\section{Removal delay before conversion in a shared precursor exposure}

In an etch cycle that alternates hydrogen fluoride with trimethylaluminium (TMA), one TMA exposure can have two tasks. It removes the fluoride left by the preceding HF exposure, and it converts the oxide underneath into alumina. If the second task cannot begin until the first is complete, part of the exposure is spent before any alumina forms. We derive the converted thickness as a function of exposure, its threshold and its slope at the threshold, taking zinc oxide as the substrate.

\subsection{Premises}

The model consists of three reactions, called fluorination, clearing and conversion:
\begin{align}
\mathrm{ZnO}+2\,\mathrm{HF} &\rightarrow \mathrm{ZnF_2}+\mathrm{H_2O}, \label{eq:fluor}\\
\mathrm{ZnF_2}+2\,\mathrm{Al(CH_3)_3} &\rightarrow \mathrm{Zn(CH_3)_2}+2\,\mathrm{AlF(CH_3)_2}, \label{eq:clear}\\
3\,\mathrm{ZnO}+2\,\mathrm{Al(CH_3)_3} &\rightarrow \mathrm{Al_2O_3}+3\,\mathrm{Zn(CH_3)_2}. \label{eq:conv}
\end{align}
The first has taken place before the TMA is admitted at time $t=0$, and has left a fluoride layer of thickness $f$ on the oxide. The other two share the TMA exposure. We adopt the following premises.

\begin{enumerate}
\item The surface is planar and laterally uniform, and its temperature $T$ is constant. The volumes per formula unit of ZnO, $\mathrm{ZnF_2}$ and $\mathrm{Al_2O_3}$ are constants $\Omega_z$, $\Omega_f$ and $\Omega_c$. A thickness is the number of formula units per area times this volume, and is treated as a continuous variable.
\item The TMA is an ideal gas of molecules of mass $m$ at temperature $T$. Its partial pressure $P(t)$ at the surface is prescribed.
\item Water and the methyl compounds formed in the reactions leave the solid. They neither react further nor hinder the incoming molecules.
\item While fluoride remains, a TMA molecule that strikes it reacts by Eq.~\eqref{eq:clear} with a constant probability $s_f$. This reaction leaves no solid residue.
\item TMA does not penetrate the fluoride. Conversion therefore starts when the fluoride is gone, on bare oxide.
\item The alumina forms a continuous layer. A fraction $\sigma$ of the incident TMA molecules enters it. Dissolved TMA obeys Henry's law with solubility $H$, diffuses with a constant coefficient $D$, and reacts at the buried oxide interface with a first-order rate constant $k$, which is a velocity. These laws hold down to zero alumina thickness.
\item Diffusion is quasi-steady: the accumulation of dissolved TMA within the alumina is omitted from the particle balance.
\end{enumerate}

The exposure is defined as
\begin{equation}
E(t)=\int_0^t P(t')\,dt', \label{eq:dose}
\end{equation}
so that $dE=P\,dt$, and $E=Pt$ at constant pressure. The symbol $x$ denotes the thickness of the alumina formed. By Eq.~\eqref{eq:conv} the thickness of ZnO consumed in forming it is $3\Omega_z x/\Omega_c$.

\subsection{Clearing the fluoride}

The number of molecules that strike unit area in unit time is the number density $P/k_BT$ times the mean, over all molecules, of $\max(v,0)$, where $v$ is the velocity component towards the surface. With the Maxwell distribution this flux is
\begin{equation}
\frac{P}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=gP,
\qquad g=\frac{1}{\sqrt{2\pi mk_BT}}. \label{eq:flux}
\end{equation}
By premise 4, $s_f gP$ molecules react per unit area and time. Two of them remove one formula unit of fluoride, of volume $\Omega_f$. The remaining fluoride thickness $h$ therefore obeys
\begin{equation}
\frac{dh}{dt}=-qP,\qquad q=\frac{s_f\,g\,\Omega_f}{2}. \label{eq:q}
\end{equation}
The coefficient $q$ is a thickness per unit exposure. It does not depend on $h$, because the reaction takes place at the outer face of the fluoride and no transport through that layer is involved. Dividing by $P$ and integrating from $h=f$ at $E=0$ gives
\begin{equation}
h=f-qE\qquad (0\le E\le E_0),\qquad E_0=\frac{f}{q}. \label{eq:E0}
\end{equation}
The fluoride vanishes at the threshold exposure $E_0$. By premise 5, $x=0$ up to this point. At constant pressure the threshold is reached after the delay
\begin{equation}
t_0=\frac{f}{qP}. \label{eq:t0}
\end{equation}
Doubling the pressure halves the delay and leaves the threshold exposure unchanged.

\subsection{Conversion of the bare oxide}

For $E>E_0$ let $z$ be the depth below the outer surface of the alumina, so that the oxide interface lies at $z=x$. New alumina is added at that interface, and the alumina already formed is at rest in this coordinate. Let $n(z)$ be the number density of dissolved TMA, with the values $n_s$ at $z=0$ and $n_i$ at $z=x$, and count fluxes as positive inwards.

A molecule that converts oxide passes three steps in series. The first is entry. The flux into the layer is $\sigma gP$, and in a dilute solution the flux back into the gas is proportional to $n_s$. The two must cancel at the equilibrium density $n_s=HP$, which fixes the return flux as $\sigma g\,n_s/H$. The second step is diffusion. By premise 7 the diffusion equation reduces to $d^2n/dz^2=0$, so the profile is linear and the flux is the same at every depth. The third step is the interface reaction, which consumes $kn_i$ molecules per unit area and time. As nothing accumulates, one flux $J$ describes all three:
\begin{equation}
J=\sigma g\Bigl(P-\frac{n_s}{H}\Bigr)=\frac{D\,(n_s-n_i)}{x}=k\,n_i. \label{eq:three}
\end{equation}
Solved for the three successive drops in $n/H$, these relations read
\begin{equation}
P-\frac{n_s}{H}=\frac{J}{\sigma g},\qquad
\frac{n_s-n_i}{H}=\frac{Jx}{DH},\qquad
\frac{n_i}{H}=\frac{J}{kH}.
\end{equation}
Adding them eliminates both unknown densities and gives
\begin{equation}
J=\frac{P}{\dfrac{1}{\sigma g}+\dfrac{x}{DH}+\dfrac{1}{kH}}. \label{eq:J}
\end{equation}

According to Eq.~\eqref{eq:conv}, two TMA molecules produce one formula unit of alumina, so $dx/dt=\Omega_cJ/2$. We insert Eq.~\eqref{eq:J}, multiply numerator and denominator by $DH$, and divide by $P$:
\begin{equation}
\frac{dx}{dE}=\frac{b}{2x+\ell},\qquad
b=\Omega_cDH,\qquad
\ell=\frac{2D}{k}+\frac{2DH}{\sigma g}. \label{eq:ode}
\end{equation}
The parabolic coefficient $b$ is a squared length per unit exposure. The length $\ell$ collects the two interface steps: at $x=\ell/2$ the diffusion term in the denominator of Eq.~\eqref{eq:J} equals the sum of the other two. The pressure has dropped out of both Eq.~\eqref{eq:E0} and Eq.~\eqref{eq:ode}, because both rates are of first order in $P$. Within the premises, two pulses of different shape but equal exposure produce the same final state.

Equation~\eqref{eq:ode} is separable. Its initial condition is set by the clearing stage, $x=0$ at $E=E_0$, so that
\begin{equation}
\int_0^x(2x'+\ell)\,dx'=b\int_{E_0}^{E}dE',
\qquad\text{or}\qquad
x^2+\ell x=b\,(E-E_0). \label{eq:quad}
\end{equation}
The roots of this quadratic have the product $-b(E-E_0)$, which is negative, so one of them is positive and is the thickness. Joining it to the clearing stage gives
\begin{equation}
x(E)=
\begin{cases}
0, & E\le f/q,\\[4pt]
\sqrt{\dfrac{\ell^2}{4}+b\Bigl(E-\dfrac{f}{q}\Bigr)}-\dfrac{\ell}{2}, & E>f/q.
\end{cases} \label{eq:full}
\end{equation}
Read in the opposite direction, Eq.~\eqref{eq:quad} states how the exposure needed for a prescribed thickness $x>0$ is shared:
\begin{equation}
E=\frac{f}{q}+\frac{\ell x}{b}+\frac{x^2}{b}. \label{eq:budget}
\end{equation}
The three terms belong to clearing, to the interface steps and to diffusion. They add because the fluoride and the alumina are present one after the other, and because the steps of conversion act in series.

\subsection{The delayed parabolic law}

Conversion is called parabolic when diffusion controls it, that is, when the term $\ell x$ in Eq.~\eqref{eq:quad} is dropped beside $x^2$. Setting $\ell=0$ at fixed $b$ in Eq.~\eqref{eq:full}, and writing $E=Pt$ for constant pressure, we obtain
\begin{equation}
x_p=
\begin{cases}
0, & Pt\le f/q,\\[4pt]
\bigl[\,b\,(Pt-f/q)\,\bigr]^{1/2}, & Pt>f/q.
\end{cases} \label{eq:main}
\end{equation}
This is the delayed parabolic law. The fluoride shifts the square-root curve along the exposure axis by $f/q$ without changing its shape. The function is continuous at the threshold, but its derivative is not. The slope is zero below $E_0$, and above it
\begin{equation}
\frac{dx_p}{dE}=\frac{b}{2x_p}=\frac12\sqrt{\frac{b}{E-E_0}}\;\longrightarrow\;\infty
\qquad (E\to E_0^+). \label{eq:slope}
\end{equation}
The initial slope is infinite because, with $\ell=0$, the full density difference $HP$ falls across a layer of vanishing thickness.

Above the threshold, $x_p^2$ is a linear function of $E$. Its slope is $b$, and it extrapolates to zero at $E_0$. The two stages can thus be separated from the converted thickness alone, and $q$ follows if $f$ is known. An analysis that omits the delay would assign the apparent coefficient $b_{\rm app}=x_p^2/E$, or the apparent exponent $\beta=d\ln x_p/d\ln E$. From Eqs.~\eqref{eq:main} and \eqref{eq:slope},
\begin{equation}
b_{\rm app}=b\Bigl(1-\frac{E_0}{E}\Bigr),\qquad
\beta=\frac{E}{2\,(E-E_0)}. \label{eq:app}
\end{equation}
For $f>0$ and finite $E>E_0$ the apparent coefficient is smaller than $b$ and the apparent exponent exceeds $1/2$, although the conversion is controlled by diffusion throughout. At $E=2E_0$, for instance, $\beta=1$, the value that a law $x\propto E$ would give.

\subsection{The onset at finite interface rates}

When $\ell$ is retained, Eq.~\eqref{eq:ode} at $x=0$ gives a finite initial slope:
\begin{equation}
\frac{dx}{dE}\bigg|_{E_0^+}=\frac{b}{\ell}=\frac{s_c\,g\,\Omega_c}{2},
\qquad
\frac{1}{s_c}=\frac{1}{\sigma}+\frac{g}{kH}. \label{eq:sc}
\end{equation}
By Eq.~\eqref{eq:J}, $s_c$ equals $J/gP$ at $x=0$, and so it is the reaction probability of a molecule that strikes the bare oxide. Since $s_c<\sigma\le1$, the slope is less than $g\Omega_c/2$, the value at which every incident molecule would react. The infinite slope of Eq.~\eqref{eq:slope} thus belongs to the limit $\ell\to0$. The threshold $f/q$ does not contain $\ell$ and is the same in both laws.

To bound the difference between the two laws, note that Eq.~\eqref{eq:quad} can be written as $x_p^2-x^2=\ell x$. Above the threshold this shows that $0<x<x_p$. Factoring the left side gives
\begin{equation}
0<x_p-x=\frac{\ell\,x}{x_p+x}<\frac{\ell}{2}. \label{eq:bound}
\end{equation}
The parabolic law therefore overestimates the thickness by less than $\ell/2$ at every exposure. The relative difference $(x_p-x)/x_p$ is less than $\ell/2x_p$, and it is below a chosen tolerance $\varepsilon$ when
\begin{equation}
E-E_0\ge\frac{\ell^2}{4\varepsilon^2b}. \label{eq:range}
\end{equation}
The initial tangent $b(E-E_0)/\ell$ crosses the curve $x_p$ at
\begin{equation}
E-E_0=E_\ell=\frac{\ell^2}{b}, \label{eq:cross}
\end{equation}
which measures the width of the linear onset. If $E_\ell\ll E_0$, this onset occupies a small interval compared with the delay, and on the scale of $E_0$ the curve has the form of Eq.~\eqref{eq:main}.

\subsection{Accumulation in the converted layer}

In the parabolic limit and at constant pressure, premise 7 can be removed. Let $\tau=t-t_0$ be the time since clearing. With both interface steps in equilibrium the problem is
\begin{equation}
\frac{\partial n}{\partial\tau}=D\frac{\partial^2n}{\partial z^2},\qquad
n(0,\tau)=HP,\qquad n(x,\tau)=0,\qquad
\frac{dx}{d\tau}=-\frac{\Omega_cD}{2}\frac{\partial n}{\partial z}\bigg|_{z=x}, \label{eq:stefan}
\end{equation}
with $x=0$ at $\tau=0$. The diffusion equation and the two conditions on $n$ are satisfied, for any constant $\lambda>0$, by
\begin{equation}
n=HP\left[1-\frac{\operatorname{erf}\bigl(z/2\sqrt{D\tau}\bigr)}{\operatorname{erf}\lambda}\right],
\qquad x=x_d=2\lambda\sqrt{D\tau}. \label{eq:sim}
\end{equation}
The interface then moves with the velocity $\lambda\sqrt{D/\tau}$, and the flux that reaches it is $HP\sqrt{D/\tau}\,e^{-\lambda^2}/(\sqrt\pi\operatorname{erf}\lambda)$. The factor $\sqrt{D/\tau}$ cancels in the last condition of Eq.~\eqref{eq:stefan}, which becomes
\begin{equation}
\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda
=2\lambda^2\int_0^1e^{\lambda^2(1-y^2)}\,dy=S,
\qquad S=\frac{\Omega_cHP}{2}. \label{eq:lambda}
\end{equation}
The integral form follows from the definition of the error function on scaling its integration variable by $\lambda$. It increases from zero without limit, so there is one positive root. The number $S$ is the ratio of the dissolved density $HP$ to the density $2/\Omega_c$ of TMA molecules consumed in making the alumina.

Since $x_p^2=bP\tau=2SD\tau$, we have $x_d^2/x_p^2=2\lambda^2/S$. The integral in Eq.~\eqref{eq:lambda} lies between $1$ and $e^{\lambda^2}$. The lower bound gives $2\lambda^2<S$, and the upper bound then gives $S<2\lambda^2e^{\lambda^2}<2\lambda^2e^{S/2}$. Hence
\begin{equation}
e^{-S/4}<\frac{x_d}{x_p}<1. \label{eq:qs}
\end{equation}
Accumulation leaves the threshold and the square-root dependence on $t-t_0$ unchanged. It lowers the prefactor by a fraction less than $1-e^{-S/4}$, which is itself less than $S/4$.

\subsection{A fluoride layer of uneven thickness}

Now relax the lateral uniformity of premise 1. Let the surface consist of patches that obey Eq.~\eqref{eq:main} independently, with initial fluoride thicknesses distributed uniformly between $f-w/2$ and $f+w/2$, where $w<2f$. Their thresholds are distributed uniformly between $E_\pm=(f\pm w/2)/q$, an interval of width $\Delta=w/q$. With the notation $(y)_+=\max(y,0)$, the mean converted thickness is
\begin{equation}
\bar x_p=\frac{\sqrt b}{\Delta}\int_{E_-}^{E_+}(E-E')_+^{1/2}\,dE'
=\frac{2\sqrt b}{3\Delta}\Bigl[(E-E_-)_+^{3/2}-(E-E_+)_+^{3/2}\Bigr]. \label{eq:mean}
\end{equation}
Between $E_-$ and $E_+$ its slope is $\sqrt{b(E-E_-)}/\Delta$, which rises from zero. Beyond $E_+$ the slope is $\sqrt b/(\sqrt{E-E_-}+\sqrt{E-E_+})$, which falls. The greatest slope is therefore reached at $E_+$:
\begin{equation}
\Bigl(\frac{d\bar x_p}{dE}\Bigr)_{\max}=\sqrt{\frac{b}{\Delta}}=\sqrt{\frac{bq}{w}}. \label{eq:maxslope}
\end{equation}
Each patch starts with an infinite slope, but the mean starts with zero slope, as the power $3/2$ of the excess exposure, at the threshold of the thinnest patch.

\subsection{Dependence on the preceding HF exposure}

We return to a uniform layer and add one premise: the fluoride was grown on initially bare ZnO under the control of quasi-steady HF diffusion through the fluoride, with dissolved HF obeying Henry's law and diffusing with a constant coefficient. Reaction~\eqref{eq:fluor} consumes two HF molecules per formula unit, so the steps that led to Eq.~\eqref{eq:main} apply again, now without a delay. For an HF exposure $E_F$ and a parabolic coefficient $b_F$ they give
\begin{equation}
f=\sqrt{b_FE_F},\qquad E_0=\frac{\sqrt{b_FE_F}}{q}. \label{eq:HF}
\end{equation}
Quadrupling the HF exposure doubles the delay. A fixed TMA exposure $E$ converts no oxide if $f\ge qE$, that is, if
\begin{equation}
E_F\ge\frac{q^2E^2}{b_F}. \label{eq:block}
\end{equation}

A thicker fluoride reduces the conversion, but its clearing also carries zinc away. Clearing releases one zinc atom per volume $\Omega_f$ of fluoride, and conversion releases three per volume $\Omega_c$ of alumina. Expressed as a thickness of ZnO, the zinc that has passed into the gas by the end of the TMA exposure is
\begin{equation}
d=\Omega_z\Bigl(\frac{f}{\Omega_f}+\frac{3x}{\Omega_c}\Bigr)\qquad (f\le qE). \label{eq:d}
\end{equation}
For $f>qE$ it keeps the value $\Omega_zqE/\Omega_f$, and some fluoride stays behind. Differentiating Eq.~\eqref{eq:quad} at fixed $E$ gives $\partial x/\partial f=-b/[q(2x+\ell)]$, so that for $f<qE$
\begin{equation}
\frac{\partial d}{\partial f}=\Omega_z\left[\frac{1}{\Omega_f}-\frac{3b}{\Omega_c\,q\,(2x+\ell)}\right]. \label{eq:dd}
\end{equation}
As $f$ grows, $x$ falls and this derivative decreases, so a zero of it is a maximum of $d$. Setting the bracket to zero, and using Eqs.~\eqref{eq:q}, \eqref{eq:sc} and \eqref{eq:budget}, we find the maximum at
\begin{equation}
x_*=\frac{\ell}{2}\Bigl(\frac{3s_c}{s_f}-1\Bigr),\qquad
f_*=q\Bigl(E-\frac{x_*^2+\ell x_*}{b}\Bigr). \label{eq:opt}
\end{equation}
It lies inside the interval $0<f<qE$ provided that $3s_c>s_f$ and $bE>x_*^2+\ell x_*$. At this point the last increment of TMA exposure removes as much zinc by conversion as it would have removed by clearing.

\subsection{Illustration: ZnO after a long HF exposure}

A ZnO surface at $T=550$ K receives HF at 100 Pa for 90 s, and then TMA, of molecular mass 72.09 amu, at $P=100$ Pa for 2 s. The compiled room-temperature lattice constants of wurtzite ZnO, as listed in arXiv:1206.3780, are $a_L=3.25$ \AA{} and $c_L=5.207$ \AA; we use them without correction for thermal expansion. The hexagonal cell has the volume $\sqrt3\,a_L^2c_L/2$ and holds two formula units, so $\Omega_z=0.0238$ nm$^3$.

All the other parameters are assumed, and the results are those of the model. For the fluoride we assume $\Omega_f=0.035$ nm$^3$, $b_F=0.001$ nm$^2$/(Pa\,s) and $s_f=0.0001$. For the alumina we assume $\Omega_c=0.05$ nm$^3$, $D=200$ nm$^2$/s, $H=0.001$ nm$^{-3}$\,Pa$^{-1}$, $k=5000$ nm/s and $\sigma=0.01$.

Equation~\eqref{eq:HF} gives a fluoride thickness $f=3$ nm, and Eqs.~\eqref{eq:flux} and \eqref{eq:q} give $q=0.0232$ nm/(Pa\,s). The threshold and the delay are
\begin{equation}
E_0=130\ \mathrm{Pa\,s},\qquad t_0=1.30\ \mathrm{s}.
\end{equation}
Clearing takes 65\% of the TMA exposure $E=200$ Pa\,s. Equation~\eqref{eq:ode} gives $b=0.0100$ nm$^2$/(Pa\,s) and $\ell=0.083$ nm. The table compares, for several pulse lengths, the delayed parabolic law \eqref{eq:main}, the law \eqref{eq:full} with finite interface rates, and the thickness $\sqrt{bPt}$ that parabolic conversion would give without any fluoride.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $x_p$ (nm) & $x$ (nm) & $\sqrt{bPt}$ (nm)\\
\hline
1.0 & 0 & 0 & 1.000\\
1.4 & 0.323 & 0.284 & 1.183\\
2.0 & 0.839 & 0.799 & 1.414\\
5.0 & 1.925 & 1.884 & 2.236\\
\hline
\end{tabular}
\end{center}

For the pulse of 2 s, omitting the delay overestimates the parabolic thickness by a factor of 1.68, and Eq.~\eqref{eq:app} gives $b_{\rm app}/b=0.352$ and $\beta=1.42$. The interface steps lower the thickness by 4.8\%. Accumulation, with $S=0.0025$, lowers the parabolic value by 0.042\% according to Eq.~\eqref{eq:lambda}. Both changes are smaller than that caused by the delay.

The initial slope is $b/\ell=0.120$ nm/(Pa\,s), and the linear onset has the width $E_\ell=0.69$ Pa\,s, less than one hundredth of $E_0$. An assumed spread $w=0.5$ nm in the fluoride thickness would distribute the thresholds over $\Delta=21.6$ Pa\,s and limit the slope of the mean to 0.0215 nm/(Pa\,s). This spread would round the onset more than the interface steps do.

The plot below shows the alumina thickness against the TMA exposure for $f=3$ nm and $b=0.0100$ nm$^2$/(Pa\,s), together with the curve $\sqrt{bE}$ for a surface without fluoride. The fluoride shifts this curve by $E_0=130$ Pa\,s to give $x_p$, and the interface steps lower it by less than $\ell/2=0.042$ nm to give $x$. The mean $\bar x_p$ for the spread $w=0.5$ nm starts earlier and with zero slope, at $E_-=119$ Pa\,s, and approaches $x_p$ once all patches have cleared.

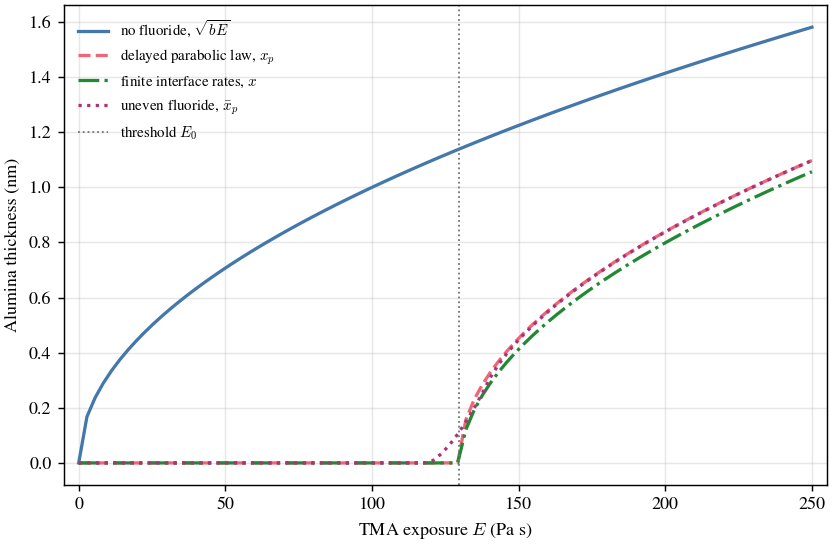

With the uniform layer, Eq.~\eqref{eq:d} gives a zinc removal equivalent to $d=3.18$ nm of ZnO, of which 2.04 nm comes from clearing and 1.14 nm from conversion. Here $3s_c/s_f=10.9$, and both conditions for the maximum in Eq.~\eqref{eq:opt} are met. For the same TMA pulse the removal is greatest, 3.42 nm, at $f_*=4.16$ nm, which takes 173 s of HF. By Eq.~\eqref{eq:block}, an HF exposure lasting 214 s or more leaves so much fluoride that the whole TMA pulse is spent on clearing and no oxide is converted.